\section*{Oxide loss under aluminium when the etch speeds up during clearing}

The oxide loss I budget for an aluminium etch rests on the premise that the rates do not change while the film clears. Here I drop that premise and work out the first correction.

\subsection*{The budget and where the premise sits}

The film has local thickness $h_p$ between $h(1-u)$ and $h(1+u)$, and the local aluminium rate $R_p$ lies between $R(1-v)$ and $R(1+v)$. The selectivity $S$ is the local aluminium rate divided by the local oxide rate. I take it to be the same at every point, so the oxide at $p$ etches at $R_p/S$. The etch runs until the slowest point clears, and then for a further timing allowance $t_e$.

With constant rates, the earliest and latest possible clearing times are
\begin{equation}
s_1=\frac{h(1-u)}{R(1+v)},\qquad s_2=\frac{h(1+u)}{R(1-v)} .
\label{eq:times}
\end{equation}
A point that clears at $h_p/R_p$ loses oxide for the rest of the etch:
\begin{equation}
L_p=\frac{R_p}{S}\left(s_2+t_e-\frac{h_p}{R_p}\right)=\frac{R_p(s_2+t_e)-h_p}{S}.
\label{eq:local}
\end{equation}
This grows with $R_p$ and falls with $h_p$, so the worst point combines the fastest rate with the thinnest film:
\begin{equation}
L_0=\frac{h}{S}\left[\frac{(1+u)(1+v)}{1-v}-(1-u)\right]+\frac{R(1+v)\,t_e}{S}.
\label{eq:budget}
\end{equation}

The premise enters twice. Equation (\ref{eq:times}) turns thickness into time with a fixed aluminium rate, and equation (\ref{eq:local}) turns time into oxide loss with a fixed oxide rate. I have to follow both.

For $h=600$ nm, $R=600$ nm/min, $u=0.05$, $v=0.08$, $S=8$ and $t_e=4$ s, the nonuniformity term is 21.2 nm and the timing term is 5.40 nm. Together they give $L_0=26.6$ nm.

\subsection*{Letting the rates depend on the cleared area}

Let $c$ be the fraction of the etched aluminium area that has cleared. My model for loading is a rate factor common to the whole wafer:
\begin{equation}
\mbox{aluminium: } R_p(1+\lambda c),\qquad
\mbox{oxide: } \frac{R_p}{S}(1+\beta\lambda c),\qquad 0\le\beta\le1 .
\label{eq:model}
\end{equation}
Now $R$ and $S$ refer to the start of the etch, when $c=0$. The number $\lambda>0$ is the fractional gain in aluminium rate between full cover and full clearing. The number $\beta$ says how much of that gain the oxide shares. At $\beta=1$ the selectivity stays at $S$; at $\beta=0$ the oxide rate does not respond to clearing.

Clock time is now awkward, because the clearing times depend on $c$ and $c$ depends on the clearing times. I get round this with an equivalent time $s$, defined by
\begin{equation}
ds=(1+\lambda c)\,dt,\qquad s=0\ \mbox{at}\ t=0 .
\end{equation}
The aluminium removed at $p$ is $R_p s$, so $p$ clears at $s=h_p/R_p$ whatever $\lambda$ is. The limits $s_1$ and $s_2$ therefore keep their values from (\ref{eq:times}), and $c(s)$ is simply the area fraction with $h_p/R_p\le s$.

The oxide loss per unit of $s$ is positive and proportional to $R_p$, so the fastest, thinnest point is still the worst. During the allowance $c=1$, and $t_e$ is still clock time. Hence
\begin{equation}
L=\frac{R(1+v)}{S}\left[\int_{s_1}^{s_2}\frac{1+\beta\lambda c}{1+\lambda c}\,ds+(1+\beta\lambda)\,t_e\right].
\label{eq:full}
\end{equation}

\subsection*{The first correction}

The integrand can be rewritten as
\begin{equation}
\frac{1+\beta\lambda c}{1+\lambda c}=1-(1-\beta)\frac{\lambda c}{1+\lambda c}
=1-(1-\beta)\lambda c+O(\lambda^2).
\end{equation}
To first order I need the integral of $c$ alone. Since $c$ is the cumulative distribution of the clearing times $h_p/R_p$, with $c(s_1)=0$ and $c(s_2)=1$, integration by parts gives
\begin{equation}
\int_{s_1}^{s_2}c\,ds=s_2-\int_{s_1}^{s_2}s\,dc=s_2-\bar s,
\end{equation}
where $\bar s$ is the area average of $h_p/R_p$. The shape of the clearing curve drops out except for its mean. The correction is
\begin{equation}
\delta L=\frac{\lambda R(1+v)}{S}\left[\beta t_e-(1-\beta)(s_2-\bar s)\right].
\label{eq:first}
\end{equation}

The two terms have opposite signs. Faster oxide removal during the allowance adds loss. Against that, when the oxide gains less speed than the aluminium, the remaining film clears sooner than the oxide can exploit. The terms cancel at
\begin{equation}
\beta_0=\frac{s_2-\bar s}{t_e+s_2-\bar s}.
\end{equation}

At $\beta=1$ the integrand in (\ref{eq:full}) equals 1 for any $\lambda$. The nonuniformity term is then untouched by loading, and (\ref{eq:first}) holds to all orders in $\lambda$: the timing term is multiplied by $1+\lambda$.

\subsection*{Size for the 600 nm film}

I take an assumed loading strength $\lambda=0.2$. For the mean clearing time I also assume that thickness and rate vary independently over the wafer, each spread evenly over its range. Then
\begin{equation}
\bar s=\frac{h}{R}\,\frac{1}{2v}\ln\frac{1+v}{1-v},
\end{equation}
which gives $\bar s=60.13$ s, against $s_2=68.48$ s. The difference is $s_2-\bar s=8.35$ s, and the sign change falls at $\beta_0=0.676$.

To check the expansion I also evaluate (\ref{eq:full}) by quadrature. With $x=sR/h$ and $(y)_+=\max(y,0)$, the clearing curve for these even spreads is
\begin{equation}
\begin{array}{rl}
c=\displaystyle\frac{1}{8uvx}\Big[&\big((1+v)x-(1-u)\big)_+^2-\big((1-v)x-(1-u)\big)_+^2\\[4pt]
&-\big((1+v)x-(1+u)\big)_+^2+\big((1-v)x-(1+u)\big)_+^2\Big].
\end{array}
\end{equation}
The changes in oxide loss at the worst point are:

\begin{center}
\begin{tabular}{lcc}
\hline
Oxide response & $\delta L$ from (\ref{eq:first}), nm & $L-L_0$ from (\ref{eq:full}), nm\\
\hline
$\beta=0$ & $-2.25$ & $-1.96$\\
$\beta=1/2$ & $-0.59$ & $-0.44$\\
$\beta=1$ & $1.08$ & $1.08$\\
\hline
\end{tabular}
\end{center}

Relative to $L_0$, the first-order correction runs from $-8.5$\% at $\beta=0$ to $4.1$\% at $\beta=1$. For $\beta<1$ the first-order value lies below the quadrature, because replacing $\lambda c/(1+\lambda c)$ by $\lambda c$ overstates the saving.

The plot below shows the change in oxide loss against $\lambda$ for the three oxide responses, with $h=600$ nm, $R=600$ nm/min, $u=0.05$, $v=0.08$, $S=8$ and $t_e=4$ s held fixed. For $\beta=0$ and $\beta=1/2$ the first-order lines drop further below the quadrature curves as $\lambda$ grows, while at $\beta=1$ a single straight line serves for both.

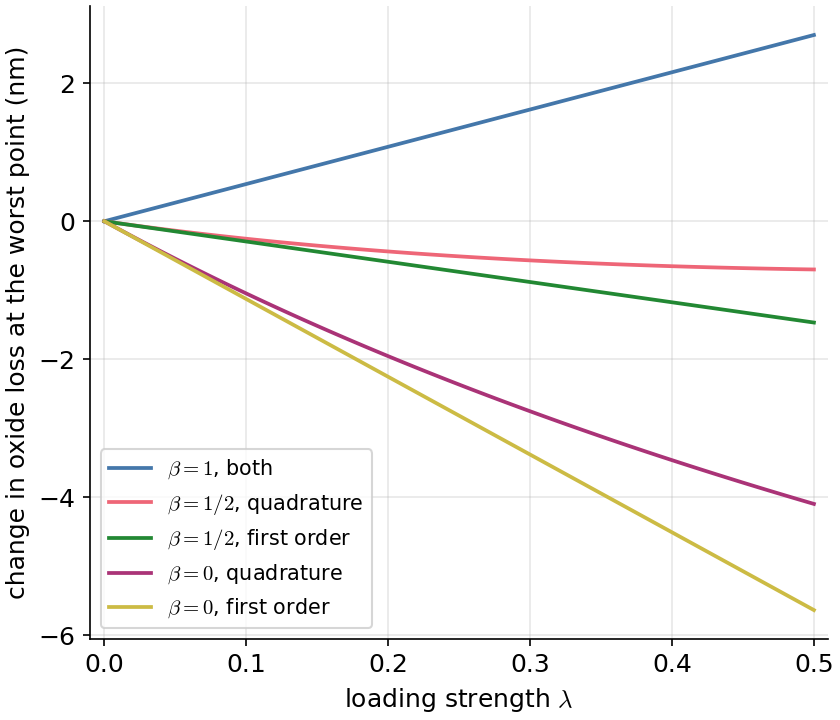

\subsection*{What I change in the budget}

The constant-rate value $L_0$ is no longer an upper bound once the oxide shares enough of the speed-up. I can repair the bound without knowing $\beta$ or the clearing curve. The right side of (\ref{eq:full}) increases with $\beta$, so for $0\le\beta\le1$
\begin{equation}
L\le L_0+\frac{\lambda R(1+v)\,t_e}{S}.
\end{equation}
With the assumed $\lambda$, the budget rises from 26.6 nm to 27.7 nm. The added term is proportional to $t_e$, so halving the timing allowance halves the loading margin as well.